# Appendix: Even–odd free energy and the parity crossover of a superconducting island

**Model and conventions.** An island of volume $\mathcal V$ has single-electron levels $k$, each with two time-reversed states $\sigma=\uparrow,\downarrow$. The energies $\xi_k$ are measured from the chemical potential and evenly spaced by $d=1/(N_0\mathcal V)$, where $N_0$ is the normal-state density of states per unit volume and **per spin**. Pairing is treated in weak-coupling BCS mean-field theory. The gap $\Delta\gg d$ is real, the same for all levels, and held at its zero-temperature value

$$\Delta=\pi\,\mathrm e^{-\gamma}k_BT_c ,\tag{1}$$

where $\gamma$ is Euler's constant. The pairing cutoff lies far above $\Delta$ and $k_BT$, so convergent sums over $\xi_k$ are extended to $\pm\infty$. The island is in thermal equilibrium. We write $e$ for the elementary charge, $x=\Delta/k_BT$, and $\delta F=F_{\rm odd}-F_{\rm even}$ for the free energy difference between odd and even electron number.

## Problem 1. Parity of the BCS states

*Up to a constant the Hamiltonian is $H=\sum_kH_k$, with*

$$H_k=\xi_k\sum_\sigma c^\dagger_{k\sigma}c_{k\sigma}-\Delta\left(c^\dagger_{k\uparrow}c^\dagger_{k\downarrow}+c_{k\downarrow}c_{k\uparrow}\right).$$

*Find its spectrum, and relate the parity of the electron number $N$ to the number $\nu$ of quasiparticles.*

**Solution.** The $H_k$ commute with one another, so each level is solved separately. Its two singly occupied states are eigenstates with energy $\xi_k$. The empty and doubly occupied states are mixed by the matrix

$$\begin{pmatrix}0&-\Delta\\-\Delta&2\xi_k\end{pmatrix},$$

whose eigenvalues are $\xi_k\pm E_k$, with $E_k=\sqrt{\xi_k^2+\Delta^2}$. Measured from the lowest, the four energies are $0,E_k,E_k,2E_k$. This is the spectrum of two fermionic quasiparticle modes $j=(k,\sigma)$, each of energy $E_j=E_k$.

The states with zero or two quasiparticles are superpositions of zero and two electrons. The states with one quasiparticle hold one electron. Multiplying the parities of all levels gives

$$(-1)^N=(-1)^\nu .$$

The BCS ground state is therefore even. The lowest odd state lies $\min_kE_k$ above it, which tends to $\Delta$ as $d/\Delta\to0$.

## Problem 2. Parity-projected partition functions

*Compute the partition functions at fixed parity, and express $\delta F$ through a single sum over modes.*

**Solution.** The projectors on even and odd electron number are $\tfrac12[1\pm(-1)^N]$. Measure energies from the ground state and put $y_j=\mathrm e^{-E_j/k_BT}$. By Problem 1 the operator $(-1)^N$ supplies a factor $-1$ for each occupied mode, so

$$Z_\pm\equiv\mathrm{Tr}\left[(\pm1)^N\mathrm e^{-H/k_BT}\right]=\prod_j(1\pm y_j),$$

$$Z_{\rm even}=\tfrac12(Z_++Z_-),\qquad Z_{\rm odd}=\tfrac12(Z_+-Z_-).$$

The identity $1\pm y=\sqrt{1-y^2}\,\exp(\pm\operatorname{artanh}y)$ turns the products into $Z_\pm=C\,\mathrm e^{\pm S}$, where

$$C=\prod_j\sqrt{1-y_j^2},\qquad S=\sum_j\operatorname{artanh}y_j .$$

Hence

$$Z_{\rm even}=C\cosh S,\qquad Z_{\rm odd}=C\sinh S .\tag{2}$$

With $F=-k_BT\ln Z$ in each sector, the common factor $C$ cancels:

$$\delta F=k_BT\ln\coth S .\tag{3}$$

Since $\coth S>1$ for finite positive $S$, the odd sector has the higher free energy.

## Problem 3. The effective number of states

*Evaluate $S$ for $d\ll\sqrt{\Delta k_BT}$, and reduce the result for $x\gg1$.*

**Solution.** Near the gap edge $E\simeq\Delta+\xi^2/2\Delta$, so the weight $y_j$ varies on the scale $\sqrt{\Delta k_BT}$ in $\xi$. Many levels lie within this scale, and $\sum_j$ becomes $(2/d)\int d\xi$, the factor 2 counting spin.

Expand $\operatorname{artanh}y=\sum_{m\ \rm odd}y^m/m$. The substitution $\xi=\Delta\sinh\theta$ gives

$$\int_{-\infty}^{\infty}\mathrm e^{-mE/k_BT}\,d\xi=\Delta\int_{-\infty}^{\infty}\cosh\theta\;\mathrm e^{-mx\cosh\theta}\,d\theta=2\Delta K_1(mx),$$

where $K_1$ is the modified Bessel function of the second kind. Therefore

$$S=\frac{4\Delta}{d}\sum_{m=1,3,\dots}\frac{K_1(mx)}{m}.\tag{4}$$

For large argument $K_1(x)=\sqrt{\pi/2x}\;\mathrm e^{-x}\,[1+3/(8x)+O(x^{-2})]$. The terms with $m\ge3$ are then smaller than the first by a factor of order $\mathrm e^{-2x}$, and

$$S=N_{\rm eff}\,\mathrm e^{-x}\left[1+\frac{3}{8x}+O(x^{-2})\right],\qquad N_{\rm eff}=2N_0\mathcal V\sqrt{2\pi\Delta k_BT}.\tag{5}$$

The prefactor equals the Gaussian integral $(2/d)\int\exp(-\xi^2/2\Delta k_BT)\,d\xi$. It thus counts the modes near the gap edge, of both spins and both signs of $\xi$, that are thermally accessible to one quasiparticle. The condition on the level spacing is equivalent to $N_{\rm eff}\gg1$.

## Problem 4. Free energy difference and crossover temperature

*For $x\gg1$ and $N_{\rm eff}\gg1$, find $\delta F$ at small and large $S$. Locate the crossover between these limits and find its width.*

**Solution.** For $S\ll1$ we have $\ln\coth S=-\ln S+S^2/3+O(S^4)$. Inserting Eq. (5) in Eq. (3) gives

$$\delta F=\Delta-k_BT\ln N_{\rm eff}+k_BT\left[-\frac{3}{8x}+\frac{S^2}{3}+O(x^{-2},S^4)\right].$$

The bracket vanishes for large $x$ and small $S$, leaving

$$\boxed{F_{\rm odd}-F_{\rm even}\simeq\Delta-k_BT\ln N_{\rm eff}}\tag{6}$$

The unpaired electron costs the gap energy, and its choice among $N_{\rm eff}$ modes lowers the free energy by $k_BT\ln N_{\rm eff}$.

Define $T^*$ as the temperature at which the right side of Eq. (6) vanishes:

$$\boxed{k_BT^*=\frac{\Delta}{\ln N_{\rm eff}(T^*)}}\tag{7}$$

This is the condition $S_0=1$ for the leading term $S_0=N_{\rm eff}\,\mathrm e^{-x}$ of Eq. (5). Because $S_0$ rises monotonically from zero with temperature, the solution is unique.

To solve for it, write $N_{\rm eff}=2\sqrt{2\pi}\,(\Delta/d)\,x^{-1/2}$ and $x^*=\Delta/k_BT^*$. Squaring $S_0=1$ gives $2x^*\mathrm e^{2x^*}=16\pi(\Delta/d)^2$, so

$$x^*=\tfrac12W\!\left[16\pi(N_0\mathcal V\Delta)^2\right],\tag{8}$$

where $W$ is the principal branch of the Lambert function, defined by $W(z)\,\mathrm e^{W(z)}=z$.

Dividing $S_0(T)$ by $S_0(T^*)=1$ yields

$$S_0=\sqrt{T/T^*}\,\exp\left[x^*\left(1-T^*/T\right)\right].$$

The inverse slope of $\ln S_0$ at $T^*$ defines the crossover width

$$\delta T=\frac{T^*}{x^*+1/2}.\tag{9}$$

The condition $S\ll1$ of Eq. (6) is thus met when $T$ lies several $\delta T$ below $T^*$. At $T^*$ itself, Eq. (3) with $S\simeq1$ leaves $\delta F\simeq$ 0.272 $k_BT^*$. For $S\gg1$ it gives

$$\delta F\simeq2k_BT\,\mathrm e^{-2S}.$$

The difference therefore passes smoothly through $T^*$ and then decays exponentially in $S$, which itself grows with an activation factor.

## Problem 5. Consistency of the fixed gap

*For $x\gg1$, find the mean quasiparticle number in each sector, and bound the first-order change of the gap that it causes.*

**Solution.** Multiply every $y_j$ by a factor $z$, so that $\bar\nu=z\,\partial_z\ln Z$ at $z=1$. To first order in the $y_j$, the factor $C$ is 1 and $S$ is proportional to $z$. Equation (2) then gives

$$\bar\nu_{\rm even}=S\tanh S,\qquad\bar\nu_{\rm odd}=S\coth S .$$

These tend to 0 and 1 for small $S$, and both approach $S$ for large $S$. The crossover is therefore the point where thermally excited quasiparticles become as numerous as the one that odd parity requires.

With mode occupations $f_j$ and coupling constant $g$, the BCS equation for the self-consistent gap $\Delta'$ reads

$$\frac1g=\sum_k\frac{1-f_{k\uparrow}-f_{k\downarrow}}{2E_k'},\qquad E_k'=\sqrt{\xi_k^2+\Delta'^2}.$$

Subtracting the same equation with $f_j=0$ and gap $\Delta$ gives $\ln(\Delta/\Delta')=(d/2)\sum_jf_j/E_j'$. To first order in the change, $E_j'$ may be replaced by $E_j\ge\Delta$. Since $\bar\nu_{\rm odd}>\bar\nu_{\rm even}$, both sectors obey

$$\frac{\Delta-\Delta'}{\Delta}\le\frac{d}{2\Delta}\,S\coth S .\tag{10}$$

At $S=1$ the gap changes by less than one level spacing, which is consistent with holding it fixed for $\Delta\gg d$.

## Problem 6. Periodicity in the gate charge

*The island exchanges electrons with a normal reservoir through a weak tunnel contact. With $n$ excess electrons, counted from an even number, its charging energy is $E_C(n-n_g)^2$, where $en_g$ is the gate charge. Take the internal partition function to be $Z_{\rm even}$ for every even $n$ and $Z_{\rm odd}$ for every odd $n$, up to a common factor. Find the most probable charge, and determine how the $2e$ periodicity is lost.*

**Solution.** The free energy of charge state $n$ is, up to a constant,

$$G_n=E_C(n-n_g)^2+\tfrac12\left[1-(-1)^n\right]\delta F .$$

The states $n=0$ and $n=1$ cross at $n_g=\tfrac12+\delta F/2E_C$, and the states $n=1$ and $n=2$ cross at $n_g=\tfrac32-\delta F/2E_C$. For $\delta F<E_C$, the intervals of $n_g$ in which a given even or odd charge is most probable have the widths

$$w_{\rm even}=1+\frac{\delta F}{E_C},\qquad w_{\rm odd}=1-\frac{\delta F}{E_C}.\tag{11}$$

For $\delta F>E_C$ the odd intervals are absent, and the most probable charge changes in steps of $2e$.

To include thermal charge fluctuations, write the internal weight as $\tfrac12[Z_++(-1)^nZ_-]$ and use $Z_-/Z_+=\mathrm e^{-2S}$. The total partition function becomes

$$\mathcal Z(n_g)=\tfrac12Z_+\left[\Theta_+(n_g)+\mathrm e^{-2S}\,\Theta_-(n_g)\right],$$

$$\Theta_\pm(n_g)=\sum_n(\pm1)^n\,\mathrm e^{-E_C(n-n_g)^2/k_BT}.$$

Shifting the summation index shows that $\Theta_\pm(n_g+1)=\pm\Theta_\pm(n_g)$. The first term has period $e$ in the gate charge, and the second has period $2e$. Since $|\Theta_-|\le\Theta_+$,

$$\frac{|\mathcal Z(n_g)-\mathcal Z(n_g+1)|}{\mathcal Z(n_g)+\mathcal Z(n_g+1)}=\mathrm e^{-2S}\,\frac{|\Theta_-|}{\Theta_+}\le\mathrm e^{-2S}.\tag{12}$$

The weight $\mathrm e^{-2S}$ of the $2e$-periodic term is close to 1 well below $T^*$ and collapses above $T^*$ on the scale $\delta T$. Whatever the value of $E_C$, the partition function is $e$-periodic to within $\mathrm e^{-2S}$ in the measure of Eq. (12).

## Problem 7. A titanium island

*A Ti island has $T_c=$ 0.4 K. Model it as a weak-coupling superconductor with the following assumed parameters: dimensions 1000 nm × 100 nm × 20 nm, density of states $N_0=$ 30 eV⁻¹ nm⁻³ per spin, and charging energy $E_C=$ 40 μeV. Find $T^*$, its dependence on the volume, and the evolution of the gate periodicity in this model.*

**Solution.** Equation (1) gives $\Delta=$ 60.8 μeV. The level spacing is $d=$ 0.0167 μeV, so $\Delta/d=$ 3650. Equation (8) yields $x^*=$ 8.73, corresponding to $N_{\rm eff}(T^*)=$ 6190. The crossover temperature of the model is

**$T^*=$ 80.8 mK,**

or 0.202 $T_c$. Its width from Eq. (9) is $\delta T=$ 8.8 mK.

The assumed $N_0$ and $\mathcal V$ enter Eq. (7) through a logarithm. Multiplying their product by 10 lowers $T^*$ to 64.6 mK, and dividing it by 10 raises $T^*$ to 107 mK.

The table lists $S$ from Eq. (4), the two expressions for $\delta F$, and the bound in Eq. (12).

| $T$ (mK) | $S$ | $\delta F$, Eq. (3) (μeV) | $\delta F$, Eq. (6) (μeV) | $\mathrm e^{-2S}$ |
|---|---|---|---|---|
| 20 | 1.49 × 10⁻¹² | 46.9 | 47.0 | 1 |
| 40 | 9.72 × 10⁻⁵ | 31.8 | 31.9 | 1.00 |
| 60 | 0.0430 | 16.3 | 16.4 | 0.918 |
| 80 | 0.948 | 2.09 | 0.647 | 0.150 |
| 90 | 2.69 | 0.0713 | – | 0.00460 |
| 100 | 6.24 | 6.52 × 10⁻⁵ | – | 3.78 × 10⁻⁶ |

Across the table $x\ge$ 7.06 and $N_{\rm eff}\ge$ 3080, and Eq. (10) bounds the relative change of the gap by 8.6 × 10⁻⁴, so the premises of Eq. (5) and of the fixed gap are met. Equation (6) agrees with Eq. (3) within 2 percent in the first three rows. The fourth row lies inside the crossover, where Eq. (6) underestimates $\delta F$. The last two rows lie above $T^*$, outside its range.

The free energy difference $\delta F$ is plotted against temperature from Eqs. (3) and (6), with $\Delta=$ 60.8 μeV and $\Delta/d=$ 3650 held fixed. The two curves fall together, almost linearly, until the crossover near $T^*=$ 80.8 mK, where Eq. (6) passes through zero while the full result stays positive and decays rapidly. The horizontal line marks $E_C=$ 40 μeV, the value of $\delta F$ below which Eq. (11) gives odd intervals of finite width.

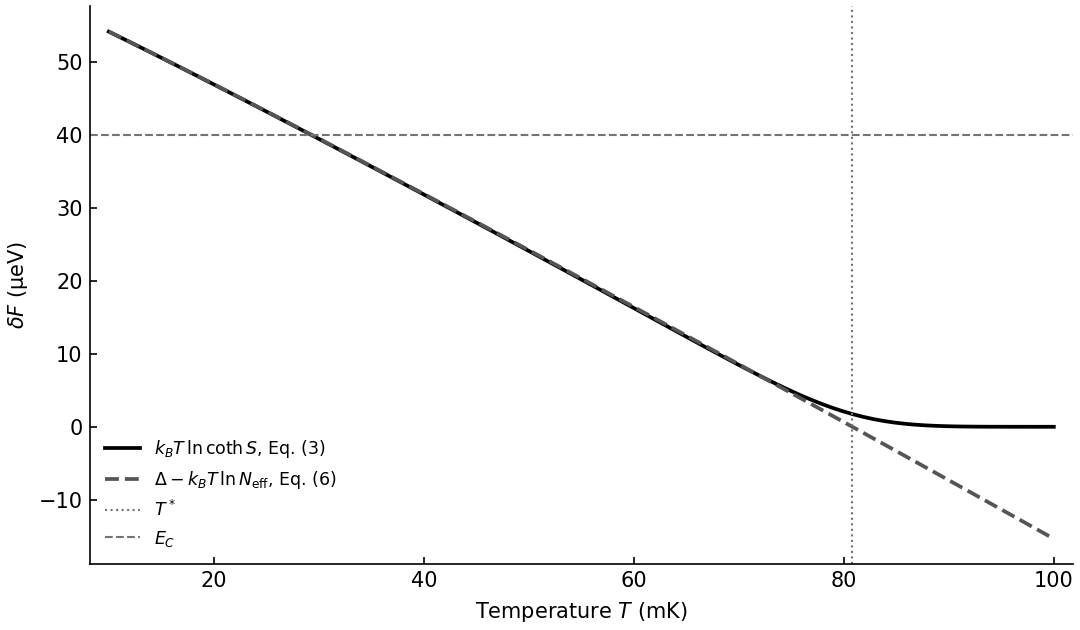

Because $E_C<\Delta$, the most probable charge changes in steps of $2e$ at the lowest temperatures. Odd intervals open when $\delta F=E_C$, which by Eq. (6) occurs at 29.3 mK. At 40 mK, Eq. (11) gives $w_{\rm even}=$ 1.80 and $w_{\rm odd}=$ 0.20: the charge now changes by single electrons, but the pattern still repeats with period $2e$. The two widths approach each other as the island warms through $T^*$. At 100 mK the partition function of the model island is $e$-periodic to within 3.8 × 10⁻⁶ in the measure of Eq. (12).